\section*{Ionised flux fraction of tantalum from its ionised density fraction}

A wafer in a tantalum barrier deposition reactor faces a dense plasma that holds Ta atoms, Ta$^+$ ions and ions of the process gas. I know the fraction of the metal that is ionised in the volume, and I want the fraction that is ionised on arrival.

Let $n_i$ and $n_n$ be the bulk number densities of metal ions and metal neutrals. The density fraction and the flux fraction count metal particles and leave out the gas:
\begin{equation}
\alpha=\frac{n_i}{n_i+n_n},\qquad F=\frac{\Gamma_i}{\Gamma_i+\Gamma_n}.
\end{equation}
Here $\Gamma_i$ and $\Gamma_n$ are particles per unit area and time at the wafer. With $M$ the mass of a Ta atom, $T_e$ the electron temperature, $k$ Boltzmann's constant and $\bar v$ the mean speed of the neutrals, the claim is
\begin{equation}
F=\frac{1}{1+\dfrac{n_n}{n_i}\,\dfrac{\bar v}{4h\,u_B}},\qquad u_B=\sqrt{\frac{kT_e}{M}},\qquad h=\mathrm{e}^{-1/2}.
\label{claim}
\end{equation}
For $0<\alpha<1$ I also claim that $F>\alpha$ exactly when $4h\,u_B>\bar v$. The coefficient $4h$ is 2.426; if $h$ is first rounded to 0.61, it becomes 2.44.

\section*{Common ground: ions on their way to the sheath}

All ions carry one elementary charge $q$. They start from rest in the bulk, where I set the potential $V$ to zero, and fall towards the wafer without collisions. No ions are created on the way, and the potential is steady during one transit. I measure the potential drop by
\begin{equation}
\eta=-\frac{qV}{kT_e}\ge 0 .
\end{equation}
An ion of species $j$ and mass $M_j$ then has the speed
\begin{equation}
u_j(\eta)=\sqrt{\frac{2kT_e\,\eta}{M_j}} .
\label{speed}
\end{equation}
The electrons are in Boltzmann equilibrium, so their density is $n_0\mathrm{e}^{-\eta}$, where $n_0$ is the bulk electron density.

Between bulk and sheath lies the presheath, which is quasi-neutral: the total ion density equals the electron density. Ions of equal charge that start from rest in one static field follow the same paths whatever their mass, so all species share the same flux tubes. In a tube of cross-section $A$ the product $A\,n_ju_j$ is constant for each species. By (\ref{speed}) the speeds of two species keep a fixed ratio, and therefore so do their densities. The composition of the ions does not change along the presheath, and the metal ion density follows the total:
\begin{equation}
n_i(\eta)=n_i\,\mathrm{e}^{-\eta}.
\label{dens}
\end{equation}
The start from rest is the limit $\eta\to0$, in which $A\to\infty$: the tubes gather ions from a wide region and narrow towards the wafer.

What is missing is the drop $\eta_s$ at which the presheath ends and the sheath begins. The sheath is thin, planar and free of sources, so the ion flux at its edge is the ion flux on the wafer, whatever the sheath voltage. My two routes find $\eta_s$ from opposite sides of the edge. They also count the neutrals differently and compare $F$ with $\alpha$ differently.

\section*{Route 1: Poisson's equation in the sheath and an integral over velocities}

\subsection*{Ion flux}

I stand at the sheath edge and look towards the wafer. Let $n_s$ be the electron density at the edge, equal there to the total ion density, and let $y=\eta-\eta_s$ be the further drop inside the sheath. In the planar sheath $n_ju_j$ is constant, and $u_j\propto\sqrt{\eta}$ for every species, so the total ion density is
\begin{equation}
n_+(y)=n_s\sqrt{\frac{\eta_s}{\eta}}=n_s\left(1+\frac{y}{\eta_s}\right)^{-1/2}.
\end{equation}
The masses have dropped out. The electron density is $n_s\mathrm{e}^{-y}$. With $x$ pointing to the wafer, Poisson's equation becomes
\begin{equation}
\lambda^2\frac{d^2y}{dx^2}=\left(1+\frac{y}{\eta_s}\right)^{-1/2}-\mathrm{e}^{-y},\qquad \lambda^2=\frac{\varepsilon_0kT_e}{n_sq^2}.
\label{poisson}
\end{equation}
On the scale $\lambda$ the field vanishes at the edge, so $y=0$ and $dy/dx=0$ there. I multiply (\ref{poisson}) by $dy/dx$ and integrate from the edge:
\begin{equation}
\frac{\lambda^2}{2}\left(\frac{dy}{dx}\right)^2=2\eta_s\left(\sqrt{1+\frac{y}{\eta_s}}-1\right)+\mathrm{e}^{-y}-1 .
\label{first}
\end{equation}
The left side cannot be negative. For small $y$ the right side is
\begin{equation}
\frac{1}{2}\left(1-\frac{1}{2\eta_s}\right)y^2+O(y^3),
\end{equation}
and hence
\begin{equation}
\eta_s\ge\frac12 .
\label{ge}
\end{equation}
This is Bohm's criterion for ions that have fallen from rest.

I take the edge at the smallest drop that (\ref{ge}) admits, $\eta_s=1/2$. The quadratic term is then zero, so I have to check that a sheath still exists. The right side of (\ref{poisson}) is now $(1+2y)^{-1/2}-\mathrm{e}^{-y}$. Since $\mathrm{e}^{2y}>1+2y$ for $y>0$, it is positive throughout the sheath. The right side of (\ref{first}) is its integral from zero and is positive too, so $y$ can rise steadily towards the wafer.

With $\eta_s=1/2$, equation (\ref{speed}) gives the metal ions the speed $u_B=\sqrt{kT_e/M}$, with their own mass and no trace of the gas ions. Equation (\ref{dens}) gives their density at the edge as $\mathrm{e}^{-1/2}n_i$. The product is
\begin{equation}
\Gamma_i=h\,n_i\,u_B,\qquad h=\mathrm{e}^{-1/2}.
\label{gi}
\end{equation}
The factor $h$ is there because $n_i$ is the bulk density. Written with the ion density at the sheath edge, the same flux has the factor 1.

\subsection*{Neutral flux}

The neutrals come from the bulk with a Maxwell distribution of temperature $T_n$, without drift and without collisions on the last stretch. Those with a velocity component $w>0$ towards the wafer arrive at the rate
\begin{equation}
\Gamma_n=n_n\int_0^\infty w\,\sqrt{\frac{M}{2\pi kT_n}}\;\mathrm{e}^{-Mw^2/2kT_n}\,dw=n_n\sqrt{\frac{kT_n}{2\pi M}} .
\end{equation}
The mean speed of the full distribution is $\bar v=\sqrt{8kT_n/\pi M}$, so
\begin{equation}
\Gamma_n=\tfrac14\,n_n\,\bar v .
\label{gn}
\end{equation}
If the wafer holds every atom that lands, the outgoing half of the distribution is missing next to it and the local density is $n_n/2$. The incoming half is untouched, so (\ref{gn}) stands with $n_n$ as the bulk density.

\subsection*{Fraction and comparison}

I divide numerator and denominator of $F$ by $\Gamma_i$:
\begin{equation}
F=\frac{1}{1+\Gamma_n/\Gamma_i}=\frac{1}{1+\dfrac{n_n}{n_i}\dfrac{\bar v}{4h\,u_B}} ,
\end{equation}
which is (\ref{claim}). For the comparison I set
\begin{equation}
r=\frac{4h\,u_B}{\bar v},\qquad \frac{n_n}{n_i}=\frac{1-\alpha}{\alpha},
\label{r}
\end{equation}
so that $F=r\alpha/(1-\alpha+r\alpha)$. Subtracting $\alpha$ gives
\begin{equation}
F-\alpha=\frac{\alpha(1-\alpha)(r-1)}{1-\alpha+r\alpha} .
\label{diff}
\end{equation}
For $0<\alpha<1$ every factor except $r-1$ is positive. The difference therefore has the sign of $r-1$, and $F>\alpha$ exactly when $4h\,u_B>\bar v$.

\section*{Route 2: the end of quasi-neutral flow and a count over directions}

\subsection*{Ion flux}

Now I stand in the presheath and do not use Poisson's equation at all. I follow one flux tube of cross-section $A(s)$, where $s$ runs towards the wafer and $dA/ds<0$. From (\ref{speed}) and (\ref{dens}) the metal ion flux per unit area is
\begin{equation}
n_i(\eta)\,u(\eta)=n_iu_B\,G(\eta),\qquad G(\eta)=\sqrt{2\eta}\;\mathrm{e}^{-\eta}.
\label{G}
\end{equation}
Conservation along the tube demands that $A\,G$ stays constant. As the tube narrows, $G$ has to grow. Its derivative is
\begin{equation}
\frac{dG}{d\eta}=\frac{1-2\eta}{\sqrt{2\eta}}\;\mathrm{e}^{-\eta},
\end{equation}
which is positive below $\eta=1/2$ and negative above. So $G$ has one maximum, at $\eta=1/2$, with the value $\mathrm{e}^{-1/2}$. Differentiating $A\,G=\text{const}$ along the tube gives the slope of the potential drop:
\begin{equation}
\frac{d\eta}{ds}=-\frac1A\frac{dA}{ds}\;\frac{2\eta}{1-2\eta}.
\label{slope}
\end{equation}
Starting near $\eta=0$, the drop grows along the tube, and its slope diverges as $\eta\to1/2$. Beyond that point a still narrower tube would need a $G$ above its maximum, and no quasi-neutral solution exists. The presheath therefore obeys
\begin{equation}
\eta_s\le\frac12 .
\label{le}
\end{equation}
I take the plasma to stay quasi-neutral for as long as the quasi-neutral equations have a solution. The presheath then ends at $\eta_s=1/2$, and the flux that it hands to the sheath is the maximum of (\ref{G}):
\begin{equation}
\Gamma_i=n_iu_B\,G(1/2)=\mathrm{e}^{-1/2}\,n_iu_B .
\end{equation}
Here $h$ appears as the height of a maximum.

\subsection*{Neutral flux}

I let the neutrals have any distribution of speeds with mean $\bar v$, provided that all directions are equally likely and the speed does not depend on direction. Let $\theta$ be the angle between an atom's velocity and the direction to the wafer. The share of atoms between $\theta$ and $\theta+d\theta$ is the solid angle $2\pi\sin\theta\,d\theta$ divided by $4\pi$. Atoms of speed $v$ at angle $\theta$ cross unit area at the rate $v\cos\theta$ times their density. Averaged over speed and summed over the directions that approach the wafer, this gives
\begin{equation}
\Gamma_n=n_n\bar v\int_0^{\pi/2}\cos\theta\;\frac{\sin\theta}{2}\,d\theta=\tfrac14\,n_n\bar v .
\end{equation}
One factor $1/2$ is the share of atoms that approach at all, and the other is their mean value of $\cos\theta$.

\subsection*{Fraction and comparison through odds}

The odds that an arriving metal particle is an ion are $F/(1-F)=\Gamma_i/\Gamma_n$. The odds that a metal particle in the volume is an ion are $\alpha/(1-\alpha)=n_i/n_n$. With $r$ from (\ref{r}) the two fluxes give
\begin{equation}
\frac{F}{1-F}=r\,\frac{\alpha}{1-\alpha}.
\label{odds}
\end{equation}
Transport to the wafer multiplies the odds by a number that does not depend on $\alpha$. Since $1/F=1+(1-F)/F$, equation (\ref{odds}) turns into
\begin{equation}
F=\frac{1}{1+\dfrac{1}{r}\,\dfrac{n_n}{n_i}},
\end{equation}
which is (\ref{claim}) again. Odds grow steadily with the fraction they belong to. So $F>\alpha$ exactly when the factor $r$ is larger than 1, that is when $4h\,u_B>\bar v$.

\section*{What each route assumes}

Both routes need the common ground: singly charged ions that start from rest and fall without collisions or new ionisation, Boltzmann electrons, a potential that is steady during one ion transit, a quasi-neutral presheath, and a thin planar sheath. Both also need neutrals that reach the wafer from the bulk without drift and without collisions.

Route 1 adds three premises.
\begin{itemize}
\item Poisson's equation holds in the sheath, and the field at its edge vanishes on the scale $\lambda$.
\item The edge sits at the smallest drop allowed by (\ref{ge}). The sheath equation by itself gives an inequality.
\item The neutrals have a Maxwell distribution.
\end{itemize}

Route 2 adds three others.
\begin{itemize}
\item The flux tubes narrow all the way to the sheath edge.
\item The plasma stays quasi-neutral as long as it can. The presheath equations by themselves give the inequality (\ref{le}).
\item The neutrals are isotropic, with speeds independent of direction. This is weaker than a Maxwell distribution, and $\bar v$ stays a free input.
\end{itemize}

The two inequalities point in opposite directions. If I accept Poisson's equation with its edge condition and also the narrowing tubes, then $\eta_s\ge1/2$ and $\eta_s\le1/2$ hold together. The value $1/2$ follows, and the second premise in each list is no longer needed.

\section*{Numbers for a tantalum model}

For Maxwellian neutrals I can insert $\bar v=\sqrt{8kT_n/\pi M}$ into $r$. Ion and neutral have the same mass to within one electron, so $M$ cancels:
\begin{equation}
r=\sqrt{\frac{2\pi}{\mathrm{e}}\,\frac{T_e}{T_n}} .
\label{rt}
\end{equation}
The condition $r>1$ becomes $T_e>(\mathrm{e}/2\pi)\,T_n$, with $\mathrm{e}/2\pi=$ 0.433.

I take $M=$ 180.95 amu, an assumed $kT_e=$ 3 eV, an assumed $T_n=$ 600 K and an assumed density fraction $\alpha=$ 0.3. The results belong to this model.
\begin{itemize}
\item Bohm speed: $u_B=$ 1265 m/s.
\item Mean neutral speed: $\bar v=$ 265 m/s.
\item Factor on the odds: $r=$ 11.6.
\item Flux fraction: $F=$ 0.832.
\end{itemize}
The flux fraction exceeds the density fraction, as $r>1$ demands. At this $T_n$ the two would be equal for $kT_e=$ 22.4 meV.

Read backwards, (\ref{odds}) gives the density fraction that a wanted flux fraction requires. For $F=1/2$ it is
\begin{equation}
\alpha=\frac{1}{1+r},
\end{equation}
which is 0.0795 in the model.

The slope of $F$ against $\alpha$ is $r/(1-\alpha+r\alpha)^2$. It equals $r$ at $\alpha=0$ and $1/r$ at $\alpha=1$. With $r>1$, a small gain in ionisation therefore raises the flux fraction most when the metal is weakly ionised. The slope passes through 1 at $\alpha=1/(1+\sqrt r)$, and there the gap between the two fractions is largest:
\begin{equation}
(F-\alpha)_{\max}=\frac{\sqrt r-1}{\sqrt r+1}.
\end{equation}
In the model this happens at $\alpha=$ 0.227, with a gap of 0.546.

The comparison of $F$ with $\alpha$ in (\ref{diff}) is plotted for the model, with $kT_e=$ 3 eV and $T_n=$ 600 K held fixed. Between the end points the flux fraction lies above the line $F=\alpha$ throughout. It climbs steeply while the metal is weakly ionised and flattens beyond the marked position of the largest gap.

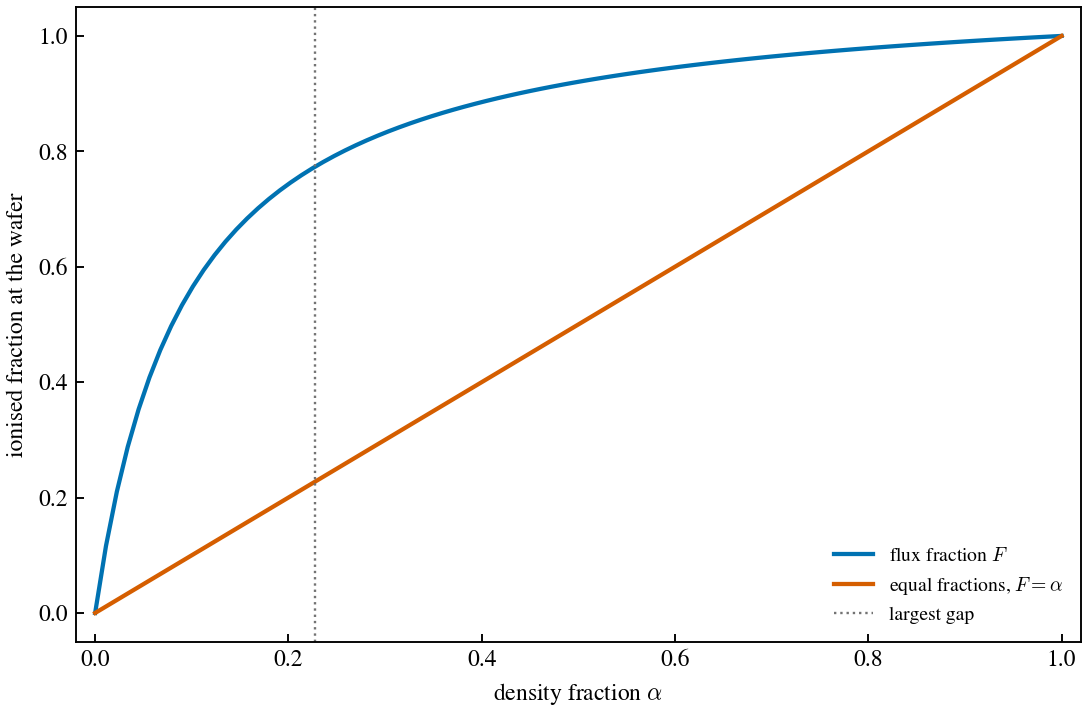

